# Appendix: Composition–rejection selection with random numbers of finite resolution

## The constant-cost result

A kinetic Monte Carlo step has to select one of $N$ events, event $i$ with probability $k_i/K$. The rates $k_i$ lie between $k_{\min}>0$ and $k_{\max}$, and $K$ is their sum. Group $g$ collects the events with $B_g/2\le k_i<B_g$, where $B_g=2^{g+1}k_{\min}$. The index $g$ runs from 0 to $G-1$, with

$$G=\lfloor\log_2(k_{\max}/k_{\min})\rfloor+1 .$$

Group $g$ has $n_g$ members, held in an array, and the rate sum $K_g$. Its weight is $P_g=K_g/K$. The cumulative weights, counted from the slowest group, are $c_g=P_0+\dots+P_g$, with $c_{-1}=0$. These quantities are taken as stored, and all arithmetic as free of rounding. The cost counted is that of selection, without the update of rates after an event. Formulas for a single group refer to an occupied one.

Selection uses independent random numbers $u$, $v$, $w$ in $[0,1)$:

1. **Composition.** Draw $u$ and choose the group with $c_{g-1}\le u<c_g$.
2. **Rejection.** Draw $v$ and propose member $i=\lfloor n_gv\rfloor$, numbered from 0 within the group. Draw $w$ and accept if $w<a_i=k_i/B_g$. Otherwise repeat with fresh $v$ and $w$ in the same group.

The assumption examined here is that the random numbers are continuous and uniform:

$$\Pr(u<x)=x,\qquad 0\le x\le1, \tag{1}$$

and likewise for $v$ and $w$. It enters three times: it gives the group the probability $P_g$, the proposal the probability $1/n_g$, and the acceptance the probability $a_i$.

Since $1/2\le a_i<1$, a trial succeeds with probability $A_g=\sum_i a_i/n_g=K_g/(n_gB_g)\ge1/2$. The number of trials is geometrically distributed, with mean

$$t_g=\sum_{p=1}^{\infty}p\,A_g(1-A_g)^{p-1}=\frac1{A_g}\le2 . \tag{2}$$

Member $i$ is selected with probability $P_g\,a_i/(n_gA_g)=k_i/K$, as required. The average over groups is $\bar t=\sum_gP_gt_g=\sum_gn_gB_g/K\le2$. A selection therefore takes at most $G$ comparisons to find the group and, on average, $1+2\bar t\le5$ random numbers. At fixed $k_{\max}/k_{\min}$ neither bound depends on $N$.

## Dropping the assumption

Let each random number be a word of $b$ bits, taking the values $0,1/M,\dots,(M-1)/M$ with equal probability, where $M=2^b$. Independence is kept. Of these values, $\lceil Mx\rceil$ lie below $x$, so Eq. (1) becomes

$$\Pr(u<x)=x+\frac{\varepsilon(x)}{M},\qquad \varepsilon(x)=\lceil Mx\rceil-Mx . \tag{3}$$

Here $0\le\varepsilon<1$ and $\varepsilon(0)=\varepsilon(1)=0$. Primes mark quantities at finite resolution, and the group index is dropped from $n$, $A$ and $t$. The probabilities of group, proposal and acceptance become

$$P_g'=P_g+\frac{\varepsilon(c_g)-\varepsilon(c_{g-1})}{M},\qquad q_i'=\frac1n+\frac{\eta_i}{M},\qquad a_i'=a_i+\frac{\varepsilon(a_i)}{M}, \tag{4}$$

where $\eta_i=\varepsilon\big((i+1)/n\big)-\varepsilon(i/n)$. Each $|\eta_i|$ is below 1, and the sum of the $\eta_i$ telescopes to zero.

### Correction to the number of trials

A trial now succeeds with probability $A'=\sum_iq_i'a_i'$. This is a weighted mean of numbers $a_i'\ge a_i\ge1/2$, so the bound of two trials holds at any word length. Inserting Eq. (4) gives

$$A'=A+\frac DM,\qquad D=\frac1n\sum_i\varepsilon(a_i)+\sum_i\eta_i\,a_i' . \tag{5}$$

Because the $\eta_i$ sum to zero, $a_i'$ may be replaced by $a_i'-3/4$ in the last sum. That difference is at most $1/4$ in magnitude, whence $|D|<1+n/4$. For $n\ll M$ the mean number of trials is

$$t'=\frac{t}{1+tD/M}=t-\frac{t^2D}{M}+O\!\left(\frac{D^2}{M^2}\right). \tag{6}$$

The term $-t^2D/M$ is the first correction to Eq. (2). The unexpanded form, together with $t'\le2$, gives

$$\frac{|t'-t|}{t}=\frac{t'|D|}{M}<\frac{2+n/2}{M}. \tag{7}$$

### Correction to the selection probabilities

Within a chosen group, member $i$ is selected with probability $q_i'a_i'/A'$. Its ratio to the ideal value $a_i/(nA)$ is

$$\left(1+\frac{n\eta_i}{M}\right)\left(1+\frac{\varepsilon(a_i)}{Ma_i}\right)\frac{t'}{t}\simeq1+\frac1M\left(n\eta_i+\frac{\varepsilon(a_i)}{a_i}-tD\right). \tag{8}$$

The first-order term is smaller in magnitude than $(4+3n/2)/M$. Like the bound in Eq. (7), this contains the size of the group but not the span of the rates.

The span enters through the choice of group. By Eq. (4),

$$\frac{|P_g'-P_g|}{P_g}<\frac1{MP_g}. \tag{9}$$

Moreover, $P_g'$ is a whole multiple of $1/M$. A group with $MP_g<1$ thus receives either the probability $1/M$, which is too large, or zero. Every group weight has a relative error below a tolerance $\tau$ if

$$b\ge\log_2\frac{1}{\tau P_{\min}}, \tag{10}$$

where $P_{\min}$ is the smallest weight of an occupied group.

### Cost of restoring the ideal probabilities

Successive words can serve as successive base-$M$ digits of one continuous uniform number. After $p$ words, $u$ is confined to a cell of width $M^{-p}$. The group is decided unless one of the $G-1$ boundaries $c_0,\dots,c_{G-2}$ lies strictly inside that cell, which has probability at most $(G-1)/M^p$. Drawing further words until the group is decided reproduces Eq. (1) at every boundary. The mean number of words is at most

$$1+\sum_{p=1}^\infty\frac{G-1}{M^p}=1+\frac{G-1}{M-1}.$$

The same argument applies to $v$, with $n-1$ boundaries, and to $w$, with one. A trial then uses on average at most $2+n/(M-1)$ words. The trials are independent and identically distributed, and their number is a stopping time of mean $t_g\le2$. Wald's identity therefore bounds the mean number of words per selection by

$$W\le1+2\bar t+\frac{G-1+2n_{\max}}{M-1}, \tag{11}$$

where $n_{\max}$ is the size of the largest group. The last term bounds the cost added when the probabilities $k_i/K$ are to be kept with finite words.

## Size of the corrections for defect kinetics in silicon

Consider a model of defect hops and cluster emission in silicon at 1000 K, with rates spanning 12 decades. The rates are $k=\nu\exp(-E/k_BT)$, with an assumed common prefactor $\nu$ of 10¹³ s⁻¹ and an assumed lowest hop barrier of 0.5 eV. The span puts the highest barrier, assigned to cluster emission, at 2.88 eV. The rates run from 0.0302 s⁻¹ to 3.02 × 10¹⁰ s⁻¹ and fill 40 groups.

Assume 10000 events with evenly spaced barriers, stored in order of increasing rate. All numbers below belong to this model. Its rates are $k_j=k_{\min}e^{\lambda j}$ for $j=0,\dots,N-1$, with $\lambda=\ln(k_{\max}/k_{\min})/(N-1)$. Groups 0 to $g$ together hold $m_g$ events, and a geometric sum gives their weight:

$$m_g=\min\!\left(N,\left\lceil\frac{(g+1)\ln2}{\lambda}\right\rceil\right),\qquad c_g=\frac{e^{\lambda m_g}-1}{e^{\lambda N}-1}.$$

The largest group has 251 members. The ideal selection takes on average 1.42 trials and 3.84 random numbers. The smallest weight is $P_0$, equal to 9.98 × 10⁻¹³.

Take an assumed word length of 32 bits. The fastest group has 217 members and needs 1.46 trials in the ideal case. Equation (5) gives it a $D$ of 0.32, so the first correction in Eq. (6) is −1.6 × 10⁻¹⁰ trials. The table compares this word length with an assumed longer one, using $n_{\max}$ in the bounds.

| Quantity | 32 bits | 53 bits |
|---|---|---|
| Bound on the relative change in trials, Eq. (7) | 2.97 × 10⁻⁸ | 1.42 × 10⁻¹⁴ |
| First-order bound on the relative error within a group, Eq. (8) | 8.86 × 10⁻⁸ | 4.22 × 10⁻¹⁴ |
| Bound on the relative error of a group weight, Eq. (9) | 233 | 1.11 × 10⁻⁴ |
| Relative error of the slowest group's weight, Eq. (4) | 232 | 4.19 × 10⁻⁵ |
| Bound on the added words per selection, Eq. (11) | 1.26 × 10⁻⁷ | 6.01 × 10⁻¹⁴ |

With 32 bits, the value $u=0$ selects group 0, which is thereby chosen 233 times as often as it should be. The next value, $u=1/M$, already lies beyond the upper boundary of group 6. Groups 1 to 6 therefore have zero probability. They hold 1505 events, with barriers from 2.46 to 2.82 eV, at the cluster-emission end of the list.

For an assumed tolerance $\tau$ of 0.01, Eq. (10) shows that 47 bits suffice for all group weights. Alternatively, drawing further 32-bit words on demand restores every probability $k_i/K$, at a mean added cost of at most 1.26 × 10⁻⁷ words per selection.

The relative error of the slowest group's weight is plotted against the word length $b$ for the same 10000 events spanning 12 decades, together with the bounds from Eqs. (7)–(9), evaluated with $n_{\max}$ and $P_0$. All three bounds fall as $2^{-b}$, but the one on the group weight lies a factor of 2.6 × 10⁹ above the one within a group and needs 47 bits to drop below $\tau$. The actual error follows this bound closely while $MP_0\ll1$ and falls irregularly beneath it for longer words.

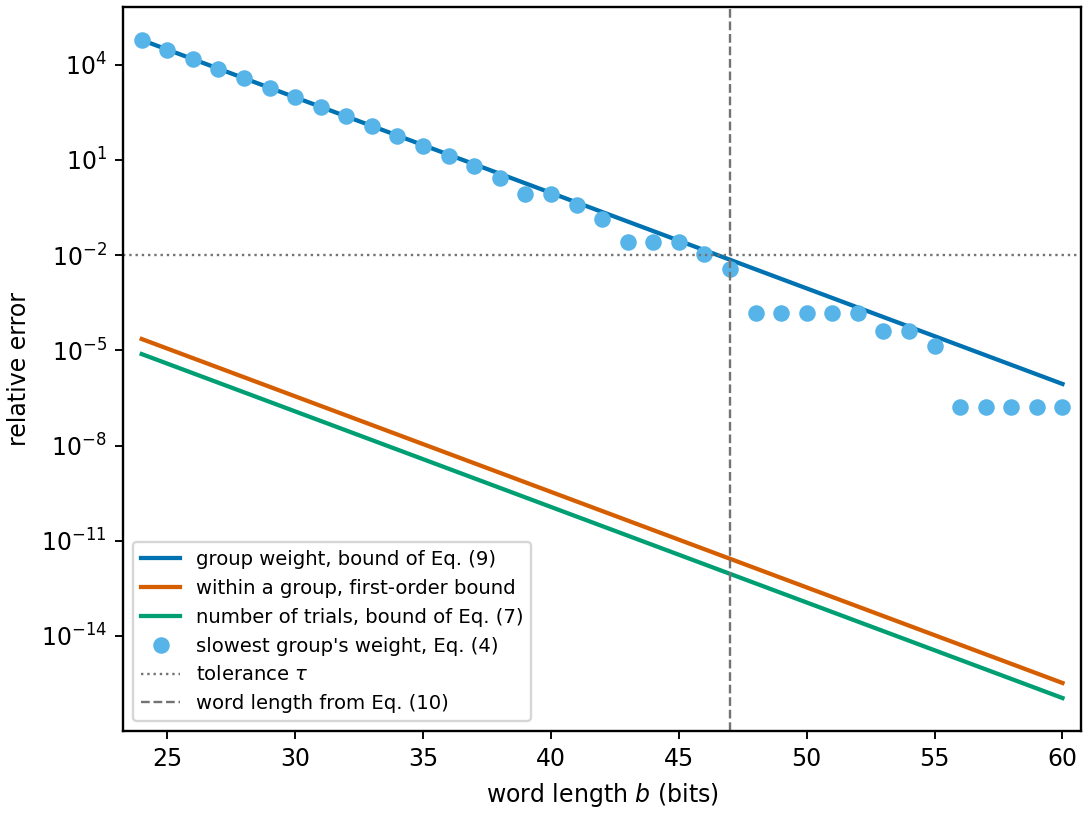

